# How does the coverage of a flat surface grow during a diethylzinc pulse at constant flux?

**Question**

A flat, hydroxylated zinc oxide surface at 150 °C is exposed to diethylzinc vapour at constant partial pressure $p$. I take the surface reaction to be irreversible. I also take the probability that an arriving molecule reacts to be $\beta_0(1-\theta)$, where $\theta$ is the uptake divided by its saturation value. The surface starts with $\theta=0$.

How does $\theta(t)$ follow from the kinetic theory of gases? Does the density in the formula count hydroxyl groups or precursor molecules? And how long must the pulse be to reach $\theta=$ 0.99?

---

**Answer**

The coverage approaches saturation exponentially:

$$
\theta(t)=1-\exp\!\left(-\frac{\beta_0\,p\,t}{N_s\sqrt{2\pi m k T}}\right).
$$

Here $m$ is the mass of one precursor molecule, $k$ is Boltzmann's constant and $T$ is the absolute temperature. The density $N_s$ counts the precursor molecules bound per unit area at saturation. The derivation has three parts: the arrival rate, the balance of molecules on the surface, and the solution of the resulting differential equation.

## Premises

1. **Gas.** The precursor is an ideal gas. The molecules approaching the surface have the Maxwell velocity distribution at temperature $T$ and the number density $n=p/(kT)$. Consumption at the surface leaves this incoming distribution unchanged.
2. **Constant supply.** From $t=0$ on, $p$ and $T$ are constant in time and uniform along the surface.
3. **Sites.** The surface is divided into $N_s$ equal cells per unit area. Each cell binds at most one precursor molecule, and impacts are spread uniformly over the surface.
4. **Reaction.** An impact on an open cell leads to reaction with probability $\beta_0$, where $0<\beta_0\le 1$. This number is the same for all open cells, whatever the state of their neighbours. An impact on an occupied cell returns the molecule to the gas.
5. **Irreversibility.** A bound molecule stays bound. The by-product leaves without blocking a cell or reacting again.

For diethylzinc, the model reaction is

$$
\text{–OH}+\mathrm{Zn(C_2H_5)_2}\;\longrightarrow\;\text{–O–Zn–C}_2\mathrm{H}_5+\mathrm{C_2H_6}.
$$

One reactive hydroxyl group is consumed per bound molecule. With one such group in each cell, the density of reactive hydroxyl groups equals $N_s$. Hydroxyl groups that cannot react under these premises do not count towards $N_s$.

"Initially bare" therefore means free of bound precursor: at $t=0$ all cells carry their hydroxyl group and are open.

## Step 1: the arrival rate

Let $v$ be the velocity component along the surface normal, positive towards the surface. Its Maxwell distribution is

$$
f(v)=\sqrt{\frac{m}{2\pi kT}}\;\exp\!\left(-\frac{mv^2}{2kT}\right),
\qquad \int_{-\infty}^{\infty}f(v)\,dv=1 .
$$

During a short time $dt$, a molecule with normal velocity $v>0$ reaches an area $A$ if it starts inside a slanted cylinder with base $A$ and height $v\,dt$. The volume of this cylinder is $A\,v\,dt$, whatever the velocity parallel to the surface. It contains $n f(v)\,dv\,A\,v\,dt$ molecules with normal velocity between $v$ and $v+dv$.

Division by $A\,dt$ and summation over all positive $v$ give the flux

$$
J=n\int_0^\infty v f(v)\,dv .
$$

Substitute $w=mv^2/(2kT)$, so that $v\,dv=(kT/m)\,dw$:

$$
J=n\sqrt{\frac{m}{2\pi kT}}\;\frac{kT}{m}\int_0^\infty e^{-w}\,dw
 =n\sqrt{\frac{kT}{2\pi m}} .
$$

With $n=p/(kT)$ this becomes

$$
J=\frac{p}{\sqrt{2\pi mkT}} .
$$

This is the Hertz–Knudsen impingement rate. It counts all impacts, whether or not they lead to reaction.

## Step 2: the balance on the surface

At coverage $\theta$, a fraction $1-\theta$ of the cells is open. Because impacts are spread uniformly, the same fraction of them lands on open cells. Each of those reacts with probability $\beta_0$, so the reaction probability averaged over all impacts is

$$
\beta(\theta)=\beta_0(1-\theta).
$$

The number of bound molecules per unit area is $N_s\theta$. It grows by $J\beta(\theta)$ per unit time, and by premise 5 there is no loss term. Hence

$$
N_s\frac{d\theta}{dt}=\beta_0 J\,(1-\theta).
$$

Define the time constant

$$
\tau=\frac{N_s}{\beta_0J}=\frac{N_s\sqrt{2\pi mkT}}{\beta_0\,p}.
$$

Since $N_s$ is a number per area and $J$ a number per area and time, $\tau$ is a time. The balance now reads

$$
\frac{d\theta}{dt}=\frac{1-\theta}{\tau}.
$$

## Step 3: the solution

Let $u=1-\theta$ be the open fraction. Then $du/dt=-u/\tau$. Multiply $u$ by $e^{t/\tau}$ and differentiate:

$$
\frac{d}{dt}\!\left(u\,e^{t/\tau}\right)
=\left(\frac{du}{dt}+\frac{u}{\tau}\right)e^{t/\tau}=0 .
$$

The product $u\,e^{t/\tau}$ is therefore constant and equals its initial value $u(0)=1$. This gives $u=e^{-t/\tau}$, and so

$$
\boxed{\;\theta(t)=1-e^{-t/\tau}
=1-\exp\!\left(-\frac{\beta_0\,p\,t}{N_s\sqrt{2\pi mkT}}\right)\;}
$$

The argument applies to every solution of the differential equation with $\theta(0)=0$, so the solution is unique.

The initial slope is $1/\tau$. Later the slope is $e^{-t/\tau}/\tau$, which decreases because fewer cells remain open. The coverage tends to 1 as $t\to\infty$ and stays below 1 at every finite time.

## The same law from a single cell

The balance equation treats $\theta$ as a continuous quantity. A probability calculation for one cell gives the same law without that step.

A cell has area $1/N_s$, so the mean number of impacts on it up to time $t$ is $\mu=Jt/N_s$. Take the impacts to be independent events at constant rate. Their number $j$ then has the Poisson distribution $e^{-\mu}\mu^j/j!$.

The cell is still open after $j$ impacts if none of them led to reaction, which has probability $(1-\beta_0)^j$. Averaging over $j$ gives

$$
P_{\text{open}}
=\sum_{j=0}^{\infty}e^{-\mu}\frac{\mu^j}{j!}(1-\beta_0)^j
=e^{-\mu}e^{\mu(1-\beta_0)}
=e^{-\beta_0\mu}=e^{-t/\tau}.
$$

The expected coverage is $1-P_{\text{open}}$, in agreement with Step 3. The time constant also gains a direct meaning. The mean waiting time until a cell reacts is the integral of its probability of still being open:

$$
\int_0^\infty e^{-t/\tau}\,dt=\tau .
$$

## Pulse length and precursor use

To find the time $t_*$ at which a chosen coverage $\theta_*<1$ is reached, solve $e^{-t_*/\tau}=1-\theta_*$:

$$
t_*=\tau\ln\frac{1}{1-\theta_*},
\qquad
p\,t_*=\frac{N_s\sqrt{2\pi mkT}}{\beta_0}\,\ln\frac{1}{1-\theta_*}.
$$

The right-hand side of the second equation does not contain $p$. At fixed $T$, $\beta_0$ and $N_s$, the coverage thus depends on pressure and time through the exposure $pt$, and doubling the pressure halves the required time.

Up to time $t$, $Jt$ molecules arrive per unit area and $N_s\theta(t)$ of them are bound. With $N_s/J=\beta_0\tau$, the fraction of arriving molecules that has reacted is

$$
\eta(t)=\frac{N_s\theta(t)}{Jt}
=\beta_0\,\frac{\tau}{t}\left(1-e^{-t/\tau}\right).
$$

This is the time average of $\beta_0e^{-t'/\tau}$ over $0<t'<t$. It starts at $\beta_0$ and falls as the pulse is lengthened, because the averaged function decreases with time.

## If the pressure varies or the surface is partly covered

Replace premise 2 by a given pressure $p(t)$ at constant $T$, and let Step 1 hold at each instant. Write $\theta_0$ for the initial coverage and define

$$
s(t)=\frac{\beta_0}{N_s\sqrt{2\pi mkT}}\int_0^t p(t')\,dt' .
$$

The balance becomes $du/dt=-u\,ds/dt$. Therefore $u\,e^{s}$ is constant and equal to $1-\theta_0$, which gives

$$
\theta(t)=1-(1-\theta_0)\,e^{-s(t)} .
$$

For constant $p$ and $\theta_0=0$ this is the boxed result.

## Numerical illustration: diethylzinc at 150 °C

The gas temperature is $T=$ 423.15 K, the partial pressure is $p=$ 1 Pa, and the molecular mass is $m=$ 123.5 amu. The surface is a model of hydroxylated zinc oxide with an assumed saturation density $N_s=$ 4 × 10¹⁴ cm⁻² and an assumed initial reaction probability $\beta_0=$ 0.01.

**Arrival rate.** The formula of Step 1 gives

$J=p/\sqrt{2\pi mkT}=$ 1.15 × 10¹⁸ cm⁻² s⁻¹.

**Time constant.** The formula of Step 2 gives

$\tau=N_s/(\beta_0J)=$ 34.7 ms.

**Coverage and precursor use.** Inserting four pulse lengths into $\theta(t)$ and $\eta(t)$ gives:

| Pulse length (ms) | Coverage $\theta$ | Arriving molecules that reacted (%) |
|---:|---:|---:|
| 25 | 0.513 | 0.713 |
| 50 | 0.763 | 0.530 |
| 100 | 0.944 | 0.328 |
| 200 | 0.997 | 0.173 |

**Required pulse.** For $\theta_*=$ 0.99, the required time is

$t_*=\tau\ln[1/(1-\theta_*)]=$ 160 ms,

which lies between the last two pulse lengths in the table. The corresponding exposure is $p\,t_*=$ 0.160 Pa s.

The plot below shows $\theta(t)$ at 1 Pa and at half and twice that pressure, with $T=$ 423.15 K, $N_s=$ 4 × 10¹⁴ cm⁻² and $\beta_0=$ 0.01 held fixed. All three curves rise steeply at first and then flatten, so the last few percent of coverage take up much of the pulse. Each doubling of the pressure halves the time needed to reach $\theta_*$.

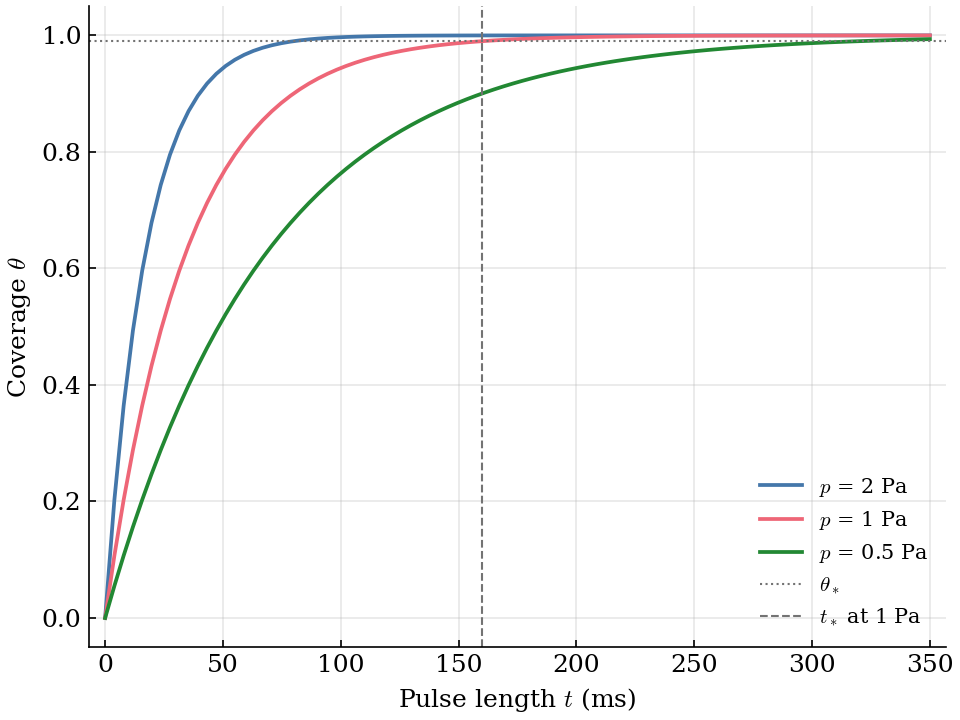

These times belong to the model with the assumed $N_s$ and $\beta_0$. For other values of these two parameters, at the same $p$, $T$ and $m$, both $\tau$ and $t_*$ scale as $N_s/\beta_0$.